# Quasi-static capacitance of an oxide with responsive border traps

## Problem

A defective HfO₂ layer of thickness $t$ and permittivity $\varepsilon$ lies between a semiconductor at $x=0$ and a metal gate at $x=t$. It holds $N$ traps per volume and energy, uniform in both. The semiconductor has the small-signal capacitance per area $C_s$. All traps follow the gate signal and exchange electrons with the semiconductor, none with the gate.

(a) Derive the capacitance per area $C$. (b) Reduce it to dimensionless groups. (c)–(f) Find the limits of small and large $t$, $N$, $C_s$ and $\varepsilon$, each with its leading correction and the other parameters fixed. (g) Locate the crossovers. (h) Evaluate the results for $N=$ 10²⁰ cm⁻³ eV⁻¹.

**Conventions.** The elementary charge is $q>0$, and $\psi(x)$ is the small-signal potential relative to the semiconductor bulk. The gate is an ideal conductor. In $q^2N$ the density $N$ is counted per joule, so $q^2N$ has the unit F/m³. All four parameters are positive.

## (a) Capacitance

The semiconductor fixes the Fermi level of the traps. A potential $\psi$ lowers their levels by $q\psi$. Let the trap band run from $E_1$ to $E_2$, with occupation $f(E_1)=1$ and $f(E_2)=0$. The density of trapped electrons and its derivative are

$$n=\int_{E_1-q\psi}^{E_2-q\psi}N f(E)\,dE,\qquad \frac{dn}{d\psi}=qN\,[f(E_1)-f(E_2)]=qN .$$

The signal charge density is therefore $-q^2N\psi$, and Poisson's equation becomes

$$\psi''=\frac{\psi}{L^2},\qquad L=\sqrt{\frac{\varepsilon}{q^2N}} .$$

The semiconductor carries the charge $-C_s\psi(0)$ per area, so Gauss's law gives $\varepsilon\psi'(0)=C_s\psi(0)$. With $K=\varepsilon/L=\sqrt{\varepsilon q^2N}$ the solution is

$$\psi(x)=\psi(0)\left[\cosh\frac{x}{L}+\frac{C_s}{K}\sinh\frac{x}{L}\right].$$

A gate placed at $x$ has the potential $\psi(x)$ and carries the charge $\varepsilon\psi'(x)$ per area. The capacitance of an oxide of thickness $x$ is the gate charge divided by the gate potential, $C(x)=\varepsilon\psi'(x)/\psi(x)$:

$$\boxed{C(x)=K\,\frac{C_s+K\tanh(x/L)}{K+C_s\tanh(x/L)}}$$

Differentiating $\varepsilon\psi'/\psi$ and inserting Poisson's equation gives the equivalent Riccati equation

$$\frac{dC}{dx}=q^2N-\frac{C^2}{\varepsilon},\qquad C(0)=C_s .$$

The first term adds trap charge in parallel. The second adds a dielectric slice in series. The device has $C=C(t)$.

## (b) Dimensional analysis

The five quantities $C$, $C_s$, $\varepsilon$, $q^2N$ and $t$ have the units F/m², F/m², F/m, F/m³ and m. Farad and metre are two independent units, which leaves $5-2=3$ groups:

$$c=\frac{C}{K},\qquad s=\frac{C_s}{K},\qquad \tau=\frac{t}{L}.$$

The result of part (a) becomes

$$c=\frac{s+\tanh\tau}{1+s\tanh\tau},\qquad \frac{\partial c}{\partial\tau}=1-c^2=\frac{1-s^2}{(\cosh\tau+s\sinh\tau)^2}.$$

Two consequences follow.

- For $s<1$ the capacitance rises with thickness. For $s>1$ it falls. For $s=1$ it equals $K$ at every thickness.
- Replacing $s$ by $1/s$ replaces $c$ by $1/c$.

## (c) Thickness

**Small $t$.** At $\tau=0$ the derivatives are $c'=1-s^2$ and $c''=-2cc'=-2s(1-s^2)$. Hence $c=s+(1-s^2)\tau-s(1-s^2)\tau^2+O(\tau^3)$. Since $K/L=q^2N$ and $KL=\varepsilon$,

$$C=C_s+\left(q^2N-\frac{C_s^2}{\varepsilon}\right)t\left(1-\frac{C_st}{\varepsilon}\right)+O(t^3).$$

**Large $t$.** Writing $\tanh\tau$ with exponentials gives

$$c=\frac{1-r e^{-2\tau}}{1+r e^{-2\tau}},\qquad r=\frac{1-s}{1+s},$$

$$C=K\left[1-2\,\frac{K-C_s}{K+C_s}\,e^{-2t/L}+O(e^{-4t/L})\right].$$

The limit $K=\varepsilon/L$ contains neither $t$ nor $C_s$.

## (d) Trap density

**Small $N$.** Define $C_{ox}=\varepsilon/t$ and $u=C_s/C_{ox}$. Then $K=C_{ox}\tau$ and $s=u/\tau$, so

$$\frac{C}{C_{ox}}=\frac{u+\tau\tanh\tau}{1+u\,(\tanh\tau)/\tau}.$$

Inserting $\tanh\tau=\tau-\tau^3/3+O(\tau^5)$ turns the numerator into $u+\tau^2$ and the denominator into $1+u-u\tau^2/3$, up to order $\tau^4$. With $C_{ox}\tau^2=q^2Nt$ this yields

$$C=C_0+q^2Nt\,\frac{1+u+u^2/3}{(1+u)^2}+O(N^2),\qquad C_0=\frac{C_sC_{ox}}{C_s+C_{ox}} .$$

The factor behind $q^2Nt$ is the average of $[\psi(x)/\psi(t)]^2$ for the trap-free linear potential. It tends to 1 for $u\to0$ and to $1/3$ for $u\to\infty$.

**Large $N$.** Here $L\to0$, $\tau\to\infty$ and $s\to0$, so $r\to1$. The large-$\tau$ form gives

$$C\simeq\sqrt{\varepsilon q^2N}\,\left(1-2e^{-2t/L}\right).$$

The capacitance grows as $N^{1/2}$.

## (e) Semiconductor capacitance

**Small $C_s$.** The derivative $\partial c/\partial s=(\cosh\tau+s\sinh\tau)^{-2}$ at $s=0$ gives

$$C=K\tanh\tau+\frac{C_s}{\cosh^2\tau}+O(C_s^2).$$

The traps keep $C$ above zero when the semiconductor stores no charge.

**Large $C_s$.** With $v=1/s$ the capacitance is $c=(1+v\tanh\tau)/(v+\tanh\tau)$. Its derivative at $v=0$ is $1-\coth^2\tau=-1/\sinh^2\tau$, so

$$C=K\coth\tau-\frac{K^2}{C_s\sinh^2\tau}+O(C_s^{-2}).$$

## (f) Permittivity

**Large $\varepsilon$.** Insert $C=A(x)+B(x)/\varepsilon+O(\varepsilon^{-2})$ into the Riccati equation. The two leading orders are $A'=q^2N$ with $A(0)=C_s$, and $B'=-A^2$ with $B(0)=0$. Integration to $x=t$ gives

$$C=C_s+q^2Nt-\frac1\varepsilon\left[C_s^2t+C_sq^2Nt^2+\frac{(q^2N)^2t^3}{3}\right]+O(\varepsilon^{-2}).$$

To leading order the semiconductor and all traps act in parallel.

**Small $\varepsilon$.** Now $L\to0$ and $K\to0$, hence $s\to\infty$ and $r\to-1$:

$$C\simeq\sqrt{\varepsilon q^2N}\,\left(1+2e^{-2t/L}\right).$$

The correction has the opposite sign to that at large $N$, because here $C_s$ exceeds $K$.

## (g) Crossovers

For thickness, the crossover is the point where the initial tangent meets the plateau. For $N$ and $\varepsilon$, it is the point where the two leading terms are equal.

- **Thickness:** $s+(1-s^2)\tau=1$ gives $t_\times=L/(1+s)$ for $s\neq1$.
- **Trap density:** $\sqrt{\varepsilon q^2N}=C_0$ gives $N_\times=C_0^2/(q^2\varepsilon)$.
- **Permittivity:** $\sqrt{\varepsilon q^2N}=C_s+q^2Nt$ gives $\varepsilon_\times=(C_s+q^2Nt)^2/(q^2N)$.
- **Semiconductor capacitance:** the two plateaus $K\tanh\tau$ and $K\coth\tau$ do not meet. Their geometric mean is $K$, and $C$ passes through it at $C_{s,\times}=K$.

A separate density, $N_*=C_s^2/(q^2\varepsilon)$, follows from $s=1$. It divides capacitance that falls with thickness ($N<N_*$) from capacitance that rises with it ($N>N_*$).

## (h) Numbers

The model takes an assumed relative permittivity of 20, an assumed thickness of 4 nm and an assumed $C_s$ of 0.02 F/m². The results belong to this model. The scales are:

| Quantity | Value |
|---|---|
| $q^2N$ | 1.60 × 10⁷ F/m³ |
| $L$ | 3.32 nm |
| $K$ | 0.0533 F/m² |
| $\tau$ | 1.20 |
| $s$ | 0.375 |
| $C_{ox}$ | 0.0443 F/m² |
| $C_0$, without traps | 0.0138 F/m² |
| **$C$, with traps** | **0.0491 F/m²** |

The traps raise the capacitance by the factor 3.56. The result exceeds $C_{ox}$. Reading it as $C_{ox}$ in series with one further capacitance $C_x$ would therefore give $C_x=CC_{ox}/(C_{ox}-C)<0$. Charge stored inside the oxide removes this contradiction.

The crossovers for the same parameters are:

| Parameter | Crossover | Model value |
|---|---|---|
| $t$ | 2.42 nm | 4 nm |
| $N$ | 6.69 × 10¹⁸ cm⁻³ eV⁻¹ | 10²⁰ cm⁻³ eV⁻¹ |
| $C_s$ | 0.0533 F/m² | 0.02 F/m² |
| $\varepsilon/\varepsilon_0$ | 49.8 | 20 |

The model lies on the large side in $t$ and $N$ and on the small side in $C_s$ and $\varepsilon$. The dividing density $N_*$ is 1.41 × 10¹⁹ cm⁻³ eV⁻¹. It lies below $N$, so a thicker oxide has a larger capacitance here.

The crossover in trap density from part (g) is the intersection of the two leading terms $C_0$ and $\sqrt{\varepsilon q^2N}$, plotted here with the full capacitance against $N$ for $t=$ 4 nm, $\varepsilon/\varepsilon_0=$ 20 and $C_s=$ 0.02 F/m². The full curve starts along the trap-free value $C_0$, lies above both terms at their intersection, and approaches the $N^{1/2}$ law at large $N$.

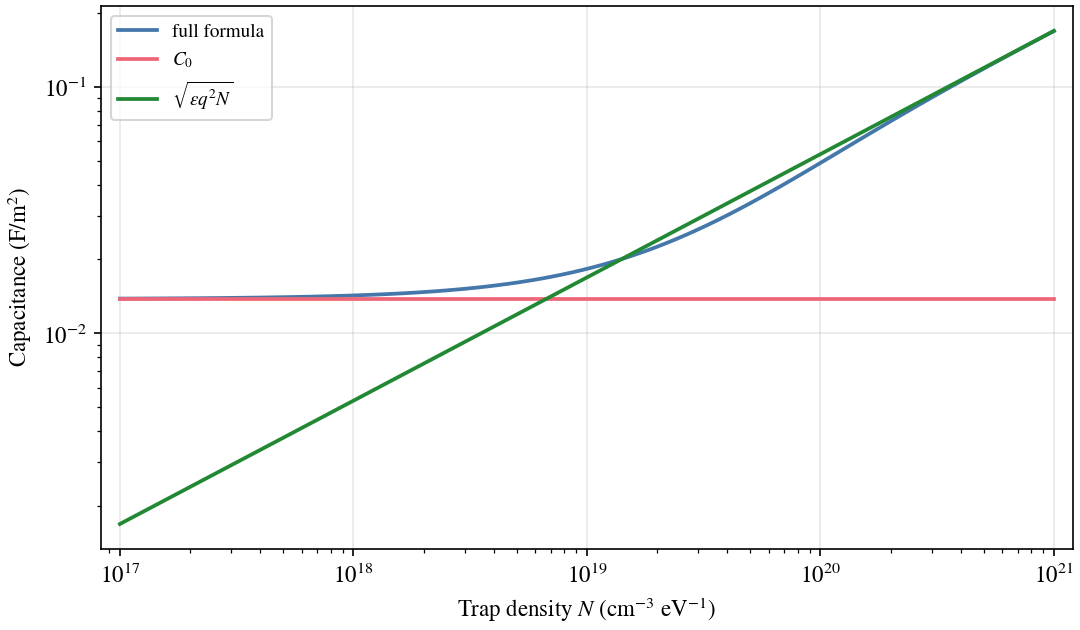

Six of the limiting forms, each cut after its first correction, give:

| Form | $C$ in F/m² |
|---|---|
| small $t$, linear term | 0.0751 |
| large $t$, with general $r$ | 0.0489 |
| small $N$ | 0.0600 |
| small $C_s$ | 0.0505 |
| large $C_s$ | 0.00203 |
| large $\varepsilon$ | 0.0152 |
| full formula | 0.0491 |

The large-$t$ form is the closest of the six. It deviates from the full formula by 0.35 %.

At one hundredth of the trap density, the full formula gives 0.01424 F/m² and the small-$N$ form gives 0.01424 F/m². This density lies below $N_\times$, on the side where the trap-free capacitance is the leading term.

The influence of the semiconductor follows from

$$\frac{\partial C}{\partial C_s}=\frac{1}{(\cosh\tau+s\sinh\tau)^2}=\left[\frac{\psi(0)}{\psi(t)}\right]^2 .$$

At the full density this derivative is 0.176. Without traps it is $(1+u)^{-2}=$ 0.474. The traps screen the semiconductor from the gate, and in the limit $t\gg L$ the capacitance is $\varepsilon/L$.